Opening of a subcarbide or subnitride window

A metal M forms two compounds with an element X: a lower one, M₂X, and a higher one, MX. The potential of X is set by a gas. The goal is the range of that potential over which M₂X is the stable solid, and the temperature at which the range opens. At each "Predict", cover the lines below it and write down your own answer first.

PREMISES AND CONVENTIONS

(a) M, M₂X and MX are pure solids of fixed composition. Their molar Gibbs energies G(M), G(M₂X) and G(MX) are taken to depend on temperature T alone. No further compound of M competes.

(b) The solid exchanges X with a large reservoir of chemical potential μ = μ° + RT ln a, where a is the activity of X. For carbon, μ° belongs to graphite at T. For nitrogen, μ° is half the molar Gibbs energy of N₂ gas at the standard pressure p°.

(c) The reaction M + MX → M₂X has a constant enthalpy ΔH > 0 and a constant entropy ΔS > 0, both per mole of M₂X formed. With T* = ΔH/ΔS, its Gibbs energy is

ΔG = G(M₂X) − G(M) − G(MX) = ΔH − TΔS = −ΔS (T − T*).

(d) Gases are ideal, and the gas is in equilibrium with the solid.

STEP 1. FIND THE QUANTITY TO COMPARE

The three solids hold different amounts of X, so their Gibbs energies cannot be compared directly. When the solid takes up n moles of X, the reservoir loses the Gibbs energy nμ. At fixed T, pressure and amount of metal, equilibrium therefore minimises G − nμ.

Predict: what is this quantity for each solid, per mole of metal atoms?

Call it φ. One mole of M₂X holds two moles of metal, so its expression is halved:

φ(M) = G(M)
φ(MX) = G(MX) − μ
φ(M₂X) = ½ [G(M₂X) − μ]

A mixture of these solids has a φ equal to their average, weighted by the share of metal in each. An average cannot lie below its lowest member, so the solid with the lowest φ is stable.

STEP 2. COMPARE M₂X WITH AN EQUAL SPLIT

Put half of the metal into M and half into MX. The average is

½ [φ(M) + φ(MX)] = ½ [G(M) + G(MX) − μ].

Predict: does the difference between φ(M₂X) and this average depend on μ?

It does not. Both sides hold half a mole of X per mole of metal, and μ cancels:

φ(M₂X) − ½ [φ(M) + φ(MX)] = ½ ΔG.

STEP 3. COMPARE M₂X WITH ITS BEST COMPETITOR

M₂X has to lie below the lower of φ(M) and φ(MX), which is a stronger demand than lying below their average. For any two real numbers u and v,

min(u, v) = ½ (u + v) − ½ |u − v|.

The difference of the two competitors is

φ(M) − φ(MX) = μ − G(MX) + G(M).

Define a₀ as the activity at which they are equal:

RT ln a₀ = G(MX) − G(M) − μ°.

The right side is the Gibbs energy of M + X → MX with X in its reference state. Inserting μ = μ° + RT ln a gives

φ(M) − φ(MX) = RT (ln a − ln a₀).

Now subtract the lower competitor from φ(M₂X), using Step 2 for the average:

φ(M₂X) − min[φ(M), φ(MX)] = ½ ΔG + ½ RT |ln a − ln a₀|.

Predict: what condition on a makes M₂X stable?

The right side must be negative. Multiplying by 2/(RT) and inserting ΔG from premise (c) gives

|ln a − ln a₀| < −ΔG/(RT) = ΔS (T − T*)/(RT).

STEP 4. READ OFF THE WINDOW

Predict: what happens below, at and above T*?

Below T*, the right side is negative. An absolute value cannot be smaller than a negative number, so no activity makes M₂X stable. M passes directly into MX at a₀.

At T*, the right side is zero. The strict inequality has no solution, but at a = a₀ the three values of φ are equal and the three solids can coexist.

Above T*, the condition describes an interval centred on ln a₀. Its edges are

ln a₁ = ln a₀ − ΔS (T − T*)/(RT)
ln a₂ = ln a₀ + ΔS (T − T*)/(RT)

and its width is

w = ln a₂ − ln a₁ = 2ΔS (T − T*)/(RT).

This is the result sought. M is stable below a₁, M₂X between a₁ and a₂, and MX above a₂.

The two reactions at the edges give the same answer. For 2M + X = M₂X, equilibrium requires

RT ln a₁ = G(M₂X) − 2G(M) − μ° = RT ln a₀ + ΔG.

For M₂X + X = 2MX, it requires

RT ln a₂ = 2G(MX) − G(M₂X) − μ° = RT ln a₀ − ΔG.

Subtraction gives w = −2ΔG/(RT), as before. The factor 2 arises because ΔG lowers the first edge and raises the second by equal amounts.

STEP 5. SEE HOW THE WINDOW OPENS

Write the width as w = (2ΔS/R)(1 − T*/T).

Predict: does it grow at a constant rate on heating?

Differentiation gives

dw/dT = 2ΔS T*/(RT²) = 2ΔH/(RT²).

The rate is positive but falls as 1/T². At T* the window opens with the finite slope 2ΔS/(RT*). With ΔH and ΔS held constant, w tends to 2ΔS/R as T grows without bound.

STEP 6. TRANSLATE ACTIVITY INTO GAS PRESSURE

For nitrogen, equilibrium with N₂ gives μ = ½ μ(N₂), hence

ln a = ½ ln(p(N₂)/p°).

The window in ln p(N₂) therefore has the width 2w.

For carbon in a methane-hydrogen gas, the reaction is CH₄ → C + 2H₂, so μ = μ(CH₄) − 2μ(H₂). Let ΔG_g be the standard Gibbs energy of this reaction, with carbon as graphite and both gases at p°. Then

RT ln a = −ΔG_g + RT ln(p(CH₄)/p°) − 2RT ln(p(H₂)/p°).

Solving for the methane pressure gives

p(CH₄) = p° a (p(H₂)/p°)² exp(ΔG_g/(RT)).

Predict: if the hydrogen pressure is doubled at fixed T, what happens to the window in methane pressure?

Both edges rise by a factor of 4, while their ratio stays at a₂/a₁ = exp(w). At fixed T and p(H₂), the width in ln p(CH₄) is thus w itself, and ΔG_g affects the position alone.

NUMERICAL ILLUSTRATION: W₂C IN METHANE AND HYDROGEN

Take a model tungsten-carbon system with the solids W, W₂C and WC at 1800 K. The hydrogen partial pressure is 50000 Pa, and p° = 100000 Pa. The energies below are assumed parameters, so the results belong to the model:

W + WC → W₂C: assumed ΔH = 9 kJ/mol and assumed ΔS = 6 J/(mol K)
W + C → WC: assumed Gibbs energy −36 kJ/mol at the stated temperature
CH₄ → C + 2H₂: assumed ΔG_g = −105 kJ/mol at the stated temperature

First, the opening temperature is T* = ΔH/ΔS = 1500 K. The chosen temperature lies above it, so a window exists.

The plot below shows the stability limits of W and WC, as ln a − ln a₀ against temperature, with ΔH held at 9 kJ/mol and ΔS at 6 J/(mol K). Up to T* the two limits coincide and W passes directly into WC. Above T* they separate, quickly at first and then more slowly, and W₂C is stable between them.

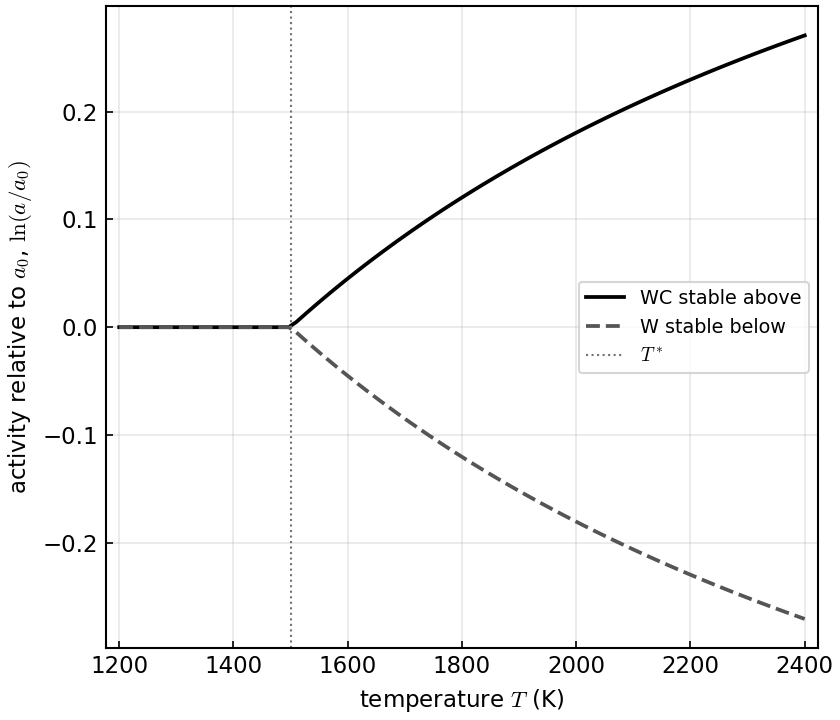

Second, the Gibbs energy of W + WC → W₂C is ΔG = −1.80 kJ/mol, and the width is

w = 2ΔS (T − T*)/(RT) = 0.241.

The activity ratio across the window is exp(w) = 1.27.

Third, the assumed Gibbs energy of WC formation gives the centre a₀ = 0.0902. The edges are a₁ = 0.0800 and a₂ = 0.102. Both lie below 1, the activity at which graphite is in equilibrium with the gas.

Predict: which solid is stable as methane is added to the hydrogen?

The pressure formula of Step 6 turns the edges into methane partial pressures:

W: below 1.80 Pa
W₂C: from 1.80 Pa to 2.28 Pa
WC: above 2.28 Pa

Graphite reaches equilibrium with the gas at a methane partial pressure of 22.4 Pa, which is above the whole W₂C window. In this model, W₂C is therefore stable between the two stated edges without graphite being stable beside it.